\section{Herringbone period from elastic stress domains}

A surface layer that forms parallel stripes has an anisotropic surface stress. If the stripes can run along several equivalent directions, alternating domains exert forces on the crystal at their walls, and the strain caused by these forces lowers the energy. This section derives the domain width at which the elastic gain and the cost of the walls balance, and evaluates it for a model of zigzag silver stripes on the basal plane of ruthenium.

\subsection{Premises and conventions}

The solid fills $z\le 0$, with $x$ and $y$ in the surface. The premises are as follows.
\begin{enumerate}
\item The substrate is a linear, isotropic elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$. The surface stays flat to first order, carries no vertical load, and has zero average strain.
\item The surface stress $\tau_{\alpha\beta}$, averaged over the stripes inside a domain, does not depend on strain. Its principal axes lie along and across the stripes, with principal values $\tau_\parallel$ and $\tau_\perp$. The stress anisotropy is $\Delta=\tau_\parallel-\tau_\perp$.
\item There are three equivalent stripe axes, separated by angles $\pi/3$. Two of them alternate in domains of equal width $l$. The walls are straight and parallel to $y$, and the two domains are mirror images in the plane $x=0$. The full period of the zigzag is
\begin{equation}
P=2l .
\end{equation}
\item A wall costs an energy $C_1\ge 0$ per unit length before the substrate relaxes. Within a wall only $\tau_{xy}$ varies, and its derivative has a Lorentzian profile of half width $a$ at half maximum.
\end{enumerate}
Energies per area are measured from a single domain, and angle brackets denote an average over one period in $x$.

\subsection{The force at a wall}

Let the stripes make the angle $+\theta$ with the $x$ axis in one domain and $-\theta$ in the other. Rotation of the principal stresses gives
\begin{equation}
\tau_{xx}=\tau_\parallel\cos^2\theta+\tau_\perp\sin^2\theta,\qquad
\tau_{xy}=\pm\frac{\Delta}{2}\sin 2\theta .
\end{equation}
The component $\tau_{xx}$ is the same in both domains, while $\tau_{xy}$ changes sign.

The surface layer transmits to the solid the force per area
\begin{equation}
f_\alpha=\frac{\partial\tau_{\alpha x}}{\partial x},
\end{equation}
because the stresses on the two sides of a narrow strip leave this net force. Integration across a wall gives the force per unit length. Its component normal to the wall vanishes, and its component along the wall has alternating sign and magnitude $|F|$, where
\begin{equation}
F=\Delta\sin 2\theta .
\end{equation}
Two axes separated by $\pi/3$ have two perpendicular bisectors, so a mirror-related wall has either $\theta=\pi/6$ or $\theta=\pi/3$. Both choices give
\begin{equation}
F=\frac{\sqrt3}{2}\,\Delta .
\label{eq:force}
\end{equation}

\subsection{Energy of a relaxed substrate}

For a surface displacement $u_\alpha(x)$ the surface stress contributes the energy per area
\begin{equation}
\left\langle \tau_{\alpha x}\frac{\partial u_\alpha}{\partial x}\right\rangle
=-\left\langle f_\alpha u_\alpha\right\rangle ,
\end{equation}
where the integration by parts leaves no boundary term because all fields are periodic. Force balance at the surface requires $\sigma_{\alpha z}=f_\alpha$ at $z=0$. In a linear solid the stored energy is half the product of surface traction and displacement, $+\frac12\langle f_\alpha u_\alpha\rangle$. The sum is
\begin{equation}
E_{\mathrm{rel}}=-\frac12\left\langle f_\alpha u_\alpha\right\rangle .
\label{eq:relax}
\end{equation}
It remains to find the displacement produced by a harmonic load $f_0\cos qx$ with $q>0$.

\paragraph{Load along the wall.} A load in the $y$ direction that varies with $x$ produces a displacement $u_y(x,z)$ alone. Equilibrium then reads $\partial_x^2u_y+\partial_z^2u_y=0$. The solution that decays into the solid and satisfies $\mu\,\partial_zu_y=f_0\cos qx$ at $z=0$ is
\begin{equation}
u_y=\frac{f_0}{\mu q}\,e^{qz}\cos qx .
\label{eq:along}
\end{equation}

\paragraph{Load normal to the wall.} A load in the $x$ direction is a plane-strain problem. Write the stresses in terms of an Airy function $\chi$,
\begin{equation}
\sigma_{xx}=\partial_z^2\chi,\qquad
\sigma_{zz}=\partial_x^2\chi,\qquad
\sigma_{xz}=-\partial_x\partial_z\chi .
\end{equation}
Equilibrium is then satisfied identically, and compatibility requires $\chi$ to be biharmonic. The function
\begin{equation}
\chi=-\frac{f_0}{q}\,z\,e^{qz}\sin qx
\end{equation}
is biharmonic and decays into the solid. At $z=0$ it gives $\sigma_{zz}=0$, $\sigma_{xz}=f_0\cos qx$ and $\sigma_{xx}=-2f_0\sin qx$. Hooke's law in plane strain yields the surface strain
\begin{equation}
\frac{\partial u_x}{\partial x}
=\frac{(1-\nu)\sigma_{xx}-\nu\sigma_{zz}}{2\mu}
=-\frac{(1-\nu)f_0}{\mu}\sin qx .
\end{equation}
Integration, with the rigid translation set to zero, gives
\begin{equation}
u_x=(1-\nu)\frac{f_0}{\mu q}\cos qx .
\label{eq:normal}
\end{equation}

Both cases have the surface response $u=\kappa f_0\cos(qx)/(\mu q)$, with $\kappa=1$ for a force along the wall and $\kappa=1-\nu$ for an in-plane force normal to it. Equation~\eqref{eq:relax} and $\langle\cos^2qx\rangle=\frac12$ give for one harmonic
\begin{equation}
E_q=-\frac{\kappa f_0^2}{4\mu q}.
\label{eq:harmonic}
\end{equation}

\subsection{Summation over the walls}

Put one wall at $x=0$ and the others at integer multiples of $l$. For infinitely narrow walls the load is
\begin{equation}
f(x)=F\sum_{j=-\infty}^{\infty}(-1)^j\delta(x-jl).
\end{equation}
It is even and has period $2l$. Its cosine coefficients are $F[1-(-1)^n]/l$, which equal $2F/l$ for odd $n$ and zero for even $n$. The wave numbers are $q_n=n\pi/l$.

A wall of finite width replaces each delta function by the normalised Lorentzian $a/[\pi(x^2+a^2)]$. Its Fourier transform is $e^{-aq}$ for $q>0$, so each coefficient acquires this factor:
\begin{equation}
f(x)=\frac{2F}{l}\sum_{n\ \mathrm{odd}}e^{-n\pi a/l}\cos\frac{n\pi x}{l},
\end{equation}
where $n$ runs over the positive odd integers. Different harmonics are orthogonal over a period, so their energies add. Equation~\eqref{eq:harmonic} gives
\begin{equation}
E_{\mathrm{rel}}
=-\frac{\kappa}{4\mu}\sum_{n\ \mathrm{odd}}\frac{4F^2}{l^2}\,
\frac{l}{n\pi}\,e^{-2n\pi a/l}
=-\frac{\kappa F^2}{\pi\mu l}\sum_{n\ \mathrm{odd}}\frac{e^{-2n\pi a/l}}{n}.
\end{equation}
For $0<s<1$ the series $\sum_{n\ \mathrm{odd}}s^n/n$ equals $\frac12\ln[(1+s)/(1-s)]$. With $s=e^{-2\pi a/l}$ this is $\frac12\ln\coth(\pi a/l)$. There is one wall per width $l$, so the total energy per area is
\begin{equation}
E(l)=\frac{C_1}{l}-\frac{C_2}{l}\ln\coth\frac{\pi a}{l},
\qquad
C_2=\frac{\kappa F^2}{2\pi\mu}.
\label{eq:full}
\end{equation}

For small $t=\pi a/l$ the expansion $\ln\coth t=-\ln t+t^2/3+\dots$ holds. To leading order in $a/l$,
\begin{equation}
E(l)=\frac{C_1}{l}-\frac{C_2}{l}\ln\frac{l}{\pi a}.
\label{eq:log}
\end{equation}
For mirror-related domains the force lies along the wall, so $\kappa=1$ and
\begin{equation}
C_2=\frac{F^2}{2\pi\mu}=\frac{3\Delta^2}{8\pi\mu}.
\label{eq:c2}
\end{equation}
An in-plane force of the same magnitude normal to the wall would give $(1-\nu)F^2/(2\pi\mu)$.

\subsection{The preferred width}

The derivative of equation~\eqref{eq:log} is
\begin{equation}
\frac{dE}{dl}=\frac{1}{l^2}\left[C_2\ln\frac{l}{\pi a}-C_1-C_2\right].
\end{equation}
The bracket increases with $l$ and vanishes once, at
\begin{equation}
l_0=\pi a\,\exp\!\left(1+\frac{C_1}{C_2}\right),\qquad P_0=2l_0 .
\label{eq:l0}
\end{equation}
The derivative changes from negative to positive there, so $l_0$ is the minimum. Insertion of $\ln(l_0/\pi a)=1+C_1/C_2$ into equation~\eqref{eq:log} gives
\begin{equation}
E(l_0)=-\frac{C_2}{l_0}.
\label{eq:emin}
\end{equation}
The energy is negative, so within these premises the alternating domains lie below the single domain.

The parameters $C_1$ and $a$ enter equation~\eqref{eq:log} through the combination $C_1+C_2\ln(\pi a)$. A wall energy therefore has to be stated together with the wall width that belongs to it.

Since $C_2$ is proportional to $\Delta^2$, equation~\eqref{eq:l0} also gives, at fixed $C_1$, $a$ and $\mu$,
\begin{equation}
\frac{d\ln l_0}{d\ln|\Delta|}=-\frac{2C_1}{C_2}.
\label{eq:sens}
\end{equation}

The correction for finite wall width follows from equation~\eqref{eq:full}. Its stationarity condition is
\begin{equation}
\ln\coth t=\frac{C_1}{C_2}+\frac{2t}{\sinh 2t},\qquad t=\frac{\pi a}{l}.
\label{eq:stationary}
\end{equation}
Expansion of both sides to order $t^2$ gives $-\ln t=1+C_1/C_2-t^2$, and hence
\begin{equation}
l\simeq l_0\left[1-\left(\frac{\pi a}{l_0}\right)^2\right].
\label{eq:correction}
\end{equation}

\subsection{Orientation of the walls}

Let the wall normal now be turned by an angle $\varphi$ from the $x$ axis, with the two stress tensors held fixed. Their difference has the components
\begin{equation}
\delta\tau=F\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
Acting on the normal $(\cos\varphi,\sin\varphi)$, it gives the force $F(\sin\varphi,\cos\varphi)$. The magnitude is still $|F|$. The component along the wall is $F\cos2\varphi$, and the component normal to it is $F\sin2\varphi$. The displacements in equations~\eqref{eq:along} and~\eqref{eq:normal} are perpendicular to each other in the surface, so the two energies add:
\begin{equation}
C_2(\varphi)=\frac{F^2}{2\pi\mu}\left(1-\nu\sin^2 2\varphi\right).
\end{equation}
For $\nu>0$ this is largest at $\varphi=0$ and $\varphi=\pi/2$, the two mirror-related walls. At $\varphi=\pi/4$ the force is normal to the wall.

Suppose that $C_1$ and $a$ do not depend on $\varphi$. Equations~\eqref{eq:l0} and~\eqref{eq:emin} give a minimum energy proportional to $-C_2e^{-C_1/C_2}$, which falls as $C_2$ grows. The mirror-related walls then have the lowest energy.

\subsection{Illustration: zigzag silver stripes on ruthenium}

Consider a model of a striped silver layer on the basal plane of ruthenium in which the ruthenium is the elastic half-space. All parameters of the model are assumed: shear modulus $\mu=$ 170 GPa, Poisson ratio $\nu=$ 0.3, stress anisotropy $\Delta=$ 1.5 N/m, wall energy $C_1=$ 15 meV/nm and wall half width $a=$ 0.5 nm. The stripes make angles $\pm\pi/6$ with the wall normal.

Equation~\eqref{eq:force} gives the line force $F=$ 1.30 N/m along the wall. From equation~\eqref{eq:c2},
\begin{equation}
C_2=\text{9.86 meV/nm},\qquad
\frac{C_1}{C_2}=\text{1.52}.
\end{equation}
Equation~\eqref{eq:l0} then yields
\begin{equation}
l_0=\text{19.5 nm},\qquad P_0=2l_0=\text{39.1 nm}.
\end{equation}
The energy relative to a single domain is −0.504 meV/nm$^2$.

Numerical solution of equation~\eqref{eq:stationary} gives a width of 19.4 nm, which is 0.65 percent below $l_0$. Equation~\eqref{eq:correction} predicts a reduction of 0.65 percent. By equation~\eqref{eq:sens}, a small relative increase of $|\Delta|$ shortens the period by 3.04 times that relative amount.

For walls turned by $\pi/4$, with the same $C_1$ and $a$, the factor $1-\nu$ reduces $C_2$ to 6.90 meV/nm. The preferred width becomes 37.5 nm and the energy −0.184 meV/nm$^2$. In this model the mirror-related walls therefore give both the shorter period and the lower energy.

Mirror-related walls have a lower energy than walls turned by $\pi/4$ at every domain width shown, and their minimum is deeper and lies at a smaller width. The figure plots $E(l)$ from equation~\eqref{eq:log} for both orientations, with $\mu=$ 170 GPa, $\nu=$ 0.3, $\Delta=$ 1.5 N/m, $C_1=$ 15 meV/nm and $a=$ 0.5 nm held fixed. On the wide side of each minimum the energy rises only slowly towards that of the single domain.

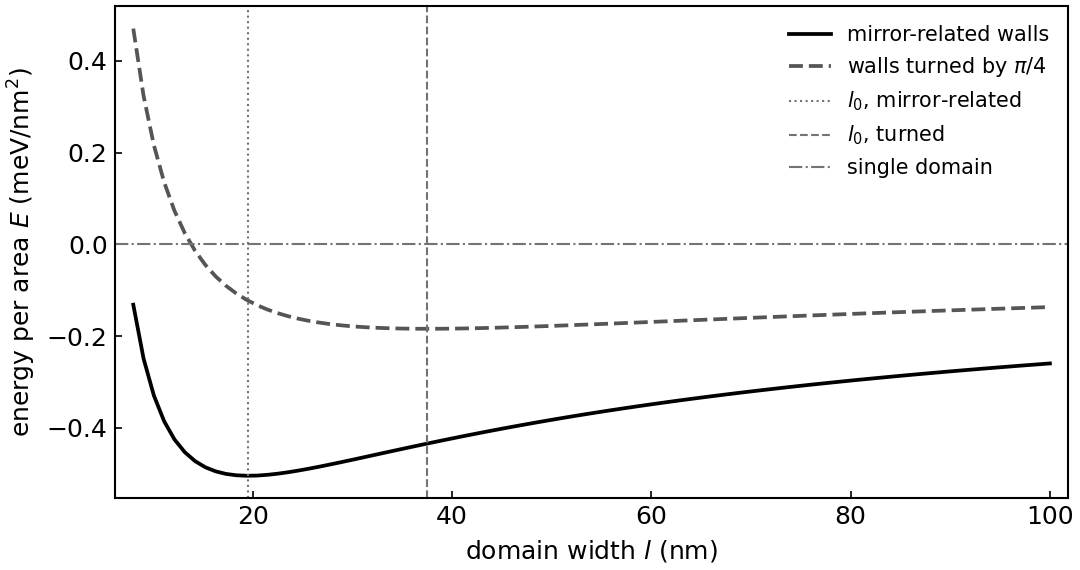

